# Growth-rate maximum against germanium content

In epitaxy from silane and germane, germanium acts on the growth rate in two opposing ways in the model below: it speeds up hydrogen desorption, which frees sites, and it lowers the sticking probability on free sites. The growth rate peaks at the composition where the two effects cancel. The derivation gives that composition and the condition for it to lie between pure silicon and pure germanium.

## Premises and conventions

The germanium content $x$ is the atomic fraction of germanium in the film, with $0\le x\le 1$. The temperature is fixed, growth is steady, and the surface has the same composition as the film.

1. **Flux.** The total flux $F$ of hydride molecules, silane plus germane, is held fixed while their ratio is changed to set $x$.
2. **Adsorption.** A molecule needs two neighbouring free sites. Occupied sites are distributed at random, so a pair is free with probability $v^2$, where $v$ is the fraction of free sites. The sticking probability on a free pair, averaged over the arriving molecules, is
$$S(x)=S_0e^{-\beta x},\qquad \beta>0 .$$
3. **Incorporation.** Each adsorbed molecule, SiH₄ or GeH₄, leaves its silicon or germanium atom in the film and its four hydrogen atoms on surface sites. These later steps are fast and do not limit the rate. No film atoms are lost.
4. **Desorption.** Hydrogen is the only adsorbate that blocks sites, with one atom per blocked site, so its coverage is $1-v$. Hydrogen atoms leave, paired as H₂, at a rate per adsorbed atom of
$$k(x)=k_0e^{\alpha x},\qquad \alpha>0 .$$
5. **Sites.** The site density $N$ per area is independent of $x$. One monolayer means $N$ film atoms per area.

The growth rate in monolayers per unit time is therefore
$$G=\frac{F S(x)\,v^2}{N}. \tag{1}$$

## Step 1: the site balance

Adsorption supplies hydrogen atoms at the rate $4FSv^2$ per area. Desorption removes them at the rate $kN(1-v)$. In steady growth the two are equal:
$$4FSv^2=kN(1-v).$$

Division by $4FS$ gives
$$v^2=b\,(1-v),\qquad b=\frac{kN}{4FS}. \tag{2}$$

Inserting the two exponential laws gives
$$b(x)=b_0e^{(\alpha+\beta)x},\qquad b_0=\frac{k_0N}{4FS_0}. \tag{3}$$

Both exponents add, because $k$ stands in the numerator and $S$ in the denominator.

Equation (2) is the quadratic $v^2+bv-b=0$. Its positive root is
$$v=\frac{-b+\sqrt{b^2+4b}}{2}=\frac{2}{1+\sqrt{1+4/b}}. \tag{4}$$

The second form follows on multiplying numerator and denominator by $b+\sqrt{b^2+4b}$. Since the square root in it exceeds 1, $v$ lies between 0 and 1. It rises with $b$, and hence with $x$.

## Step 2: how fast the free sites increase

Take the logarithm of equation (2):
$$2\ln v=\ln b+\ln(1-v).$$

Differentiate with respect to $x$, using $d\ln b/dx=\alpha+\beta$ from equation (3):
$$\frac{2}{v}\frac{dv}{dx}=\alpha+\beta-\frac{1}{1-v}\frac{dv}{dx}.$$

Collect the terms in $dv/dx$:
$$\left(\frac{2}{v}+\frac{1}{1-v}\right)\frac{dv}{dx}
=\frac{2-v}{v(1-v)}\frac{dv}{dx}=\alpha+\beta .$$

Therefore
$$\frac{dv}{dx}=(\alpha+\beta)\frac{v(1-v)}{2-v}. \tag{5}$$

## Step 3: the slope of the growth rate

From equation (1), with $F$ and $N$ fixed,
$$\ln G=\text{constant}-\beta x+2\ln v .$$

Differentiation and equation (5) give
$$\frac{d\ln G}{dx}=-\beta+(\alpha+\beta)\chi,\qquad \chi=\frac{2(1-v)}{2-v}. \tag{6}$$

Regrouping shows the competition directly:
$$\frac{d\ln G}{dx}=\chi\,\alpha-(1-\chi)\,\beta .$$

The weight $\chi$ tends to 1 as $v\to0$. On a surface nearly full of hydrogen, the logarithmic slope therefore tends to $+\alpha$, and desorption controls growth. As $v\to1$, $\chi$ tends to 0 and the slope tends to $-\beta$, so sticking controls growth.

## Step 4: the stationary point

Set equation (6) to zero and multiply by $2-v$:
$$2(\alpha+\beta)(1-v)=\beta(2-v).$$

Expansion gives
$$2\alpha+2\beta-2(\alpha+\beta)v=2\beta-\beta v .$$

The terms $2\beta$ cancel, leaving $2\alpha=(2\alpha+\beta)v$. The free-site fraction at the stationary point is
$$\boxed{v^*=\frac{2\alpha}{2\alpha+\beta}} \tag{7}$$

Its complement is $1-v^*=\beta/(2\alpha+\beta)$. Equation (2) then gives the corresponding value of $b$:
$$b^*=\frac{(v^*)^2}{1-v^*}
=\frac{4\alpha^2}{(2\alpha+\beta)^2}\,\frac{2\alpha+\beta}{\beta}
=\frac{4\alpha^2}{\beta(2\alpha+\beta)}. \tag{8}$$

Setting $b_0e^{(\alpha+\beta)x^*}=b^*$ and taking the logarithm gives
$$\boxed{x^*=\frac{1}{\alpha+\beta}\ln\frac{b^*}{b_0}} \tag{9}$$

## Step 5: the stationary point is a maximum

The derivative of the weight with respect to $v$ is
$$\frac{d\chi}{dv}=2\,\frac{-(2-v)+(1-v)}{(2-v)^2}=-\frac{2}{(2-v)^2}.$$

Differentiating equation (6) and using equation (5) gives
$$\frac{d^2\ln G}{dx^2}=-\frac{2(\alpha+\beta)^2\,v(1-v)}{(2-v)^3}<0 .$$

The slope of $\ln G$ thus falls steadily with $x$. It is positive below $x^*$ and negative above it, so the stationary point is the single maximum of the formula.

## Step 6: when the peak is a real composition

The formula for $x^*$ can return any real number, whereas a film has $0\le x\le1$. An interior peak requires $0<x^*<1$, which by equation (9) means
$$\boxed{b_0<b^*<b_0e^{\alpha+\beta}} \tag{10}$$

The other cases follow from the sign of the slope:

- If $b_0\ge b^*$, then $x^*\le0$. Growth slows with every addition of germanium, and pure silicon grows fastest.
- If $b_0e^{\alpha+\beta}\le b^*$, then $x^*\ge1$. Growth speeds up over the whole range, and pure germanium grows fastest.

The condition can be stated in terms of the flux. Define $F_c$ as the flux at which $b_0=b^*$:
$$F_c=\frac{k_0N}{4S_0b^*}. \tag{11}$$

Since $b_0$ is proportional to $1/F$, $b^*/b_0=F/F_c$, and equation (9) becomes
$$x^*=\frac{\ln(F/F_c)}{\alpha+\beta}. \tag{12}$$

An interior peak therefore exists for $F_c<F<F_ce^{\alpha+\beta}$. Raising the total flux at fixed temperature moves the peak towards higher germanium content.

## Numerical illustration: silane and germane at 750 °C

The parameters in this example are assumed, and the results belong to the model they define. Let the activation energy of hydrogen desorption fall linearly with germanium content:
$$k(x)=\nu\exp\!\left(-\frac{E-\Delta\,x}{k_BT}\right).$$

Comparison with premise 4 gives $k_0=\nu e^{-E/k_BT}$ and $\alpha=\Delta/k_BT$. The assumed values are:

| Parameter | Assumed value |
|---|---|
| Prefactor $\nu$ | 10¹³ s⁻¹ |
| Activation energy on silicon $E$ | 2.0 eV |
| Energy reduction from silicon to germanium $\Delta$ | 0.3 eV |
| Sticking exponent $\beta$ | 2 |
| Sticking probability on silicon $S_0$ | 10⁻³ |
| Site density $N$ | 7 × 10¹⁴ cm⁻² |
| Total hydride flux $F$ | 10¹⁹ cm⁻² s⁻¹ |

**Desorption.** The formulas give $k_0$ = 1410 s⁻¹ and $\alpha$ = 3.40.

**Balance parameter.** Equation (3) gives $b_0$ = 24.6 for pure silicon.

**Peak condition.** Equations (7) and (8) give $v^*$ = 0.773 and $b^*$ = 2.63. Since $b_0>b^*$, condition (10) fails.

**Formal peak position.** Equation (9) gives $x^*$ = −0.414. This is negative, so no film composition corresponds to the peak.

Equations (4) and (1) give the growth rate across the composition range:

| Germanium content $x$ | Hydrogen coverage $1-v$ | Growth rate $G$ (monolayers per second) |
|---|---|---|
| 0 | 0.0376 | 13.2 |
| 0.3 | 0.00790 | 7.72 |
| 1 | 1.83 × 10⁻⁴ | 1.93 |

Germanium still lowers the hydrogen coverage, but the sites gained do not make up for the loss of sticking, and the growth rate falls from the start. By equation (11), the peak enters the composition range at this temperature when the total flux exceeds $F_c$ = 9.37 × 10¹⁹ cm⁻² s⁻¹, which is 9.37 times the flux assumed here.

The growth rate falls from the start at the assumed flux, but at the two higher fluxes it first rises to a peak, which lies at $x^*$ = 0.215 for 3 × 10²⁰ cm⁻² s⁻¹ and at 0.438 for 1 × 10²¹ cm⁻² s⁻¹. Each curve shows $G(x)$ divided by its value for pure silicon at the same flux, with the temperature held at 750 °C and the other parameters as in the table of assumed values.

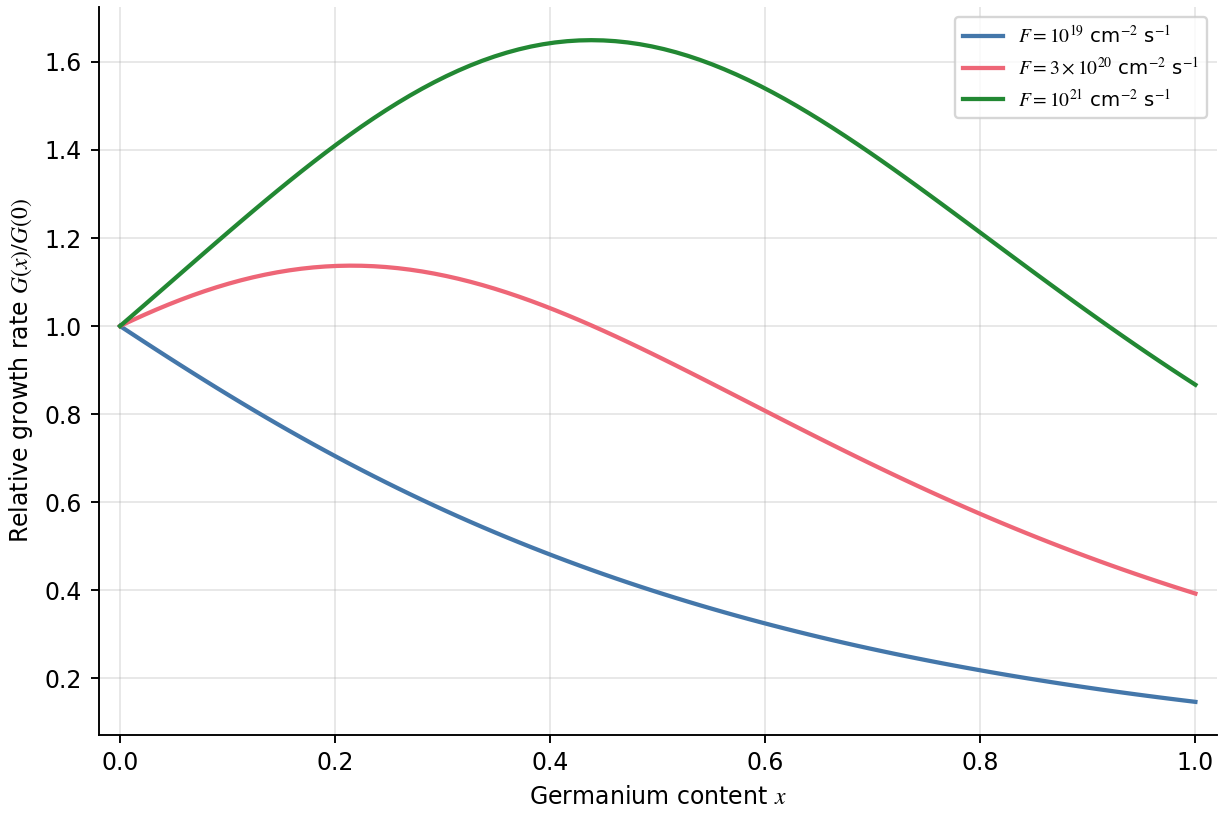

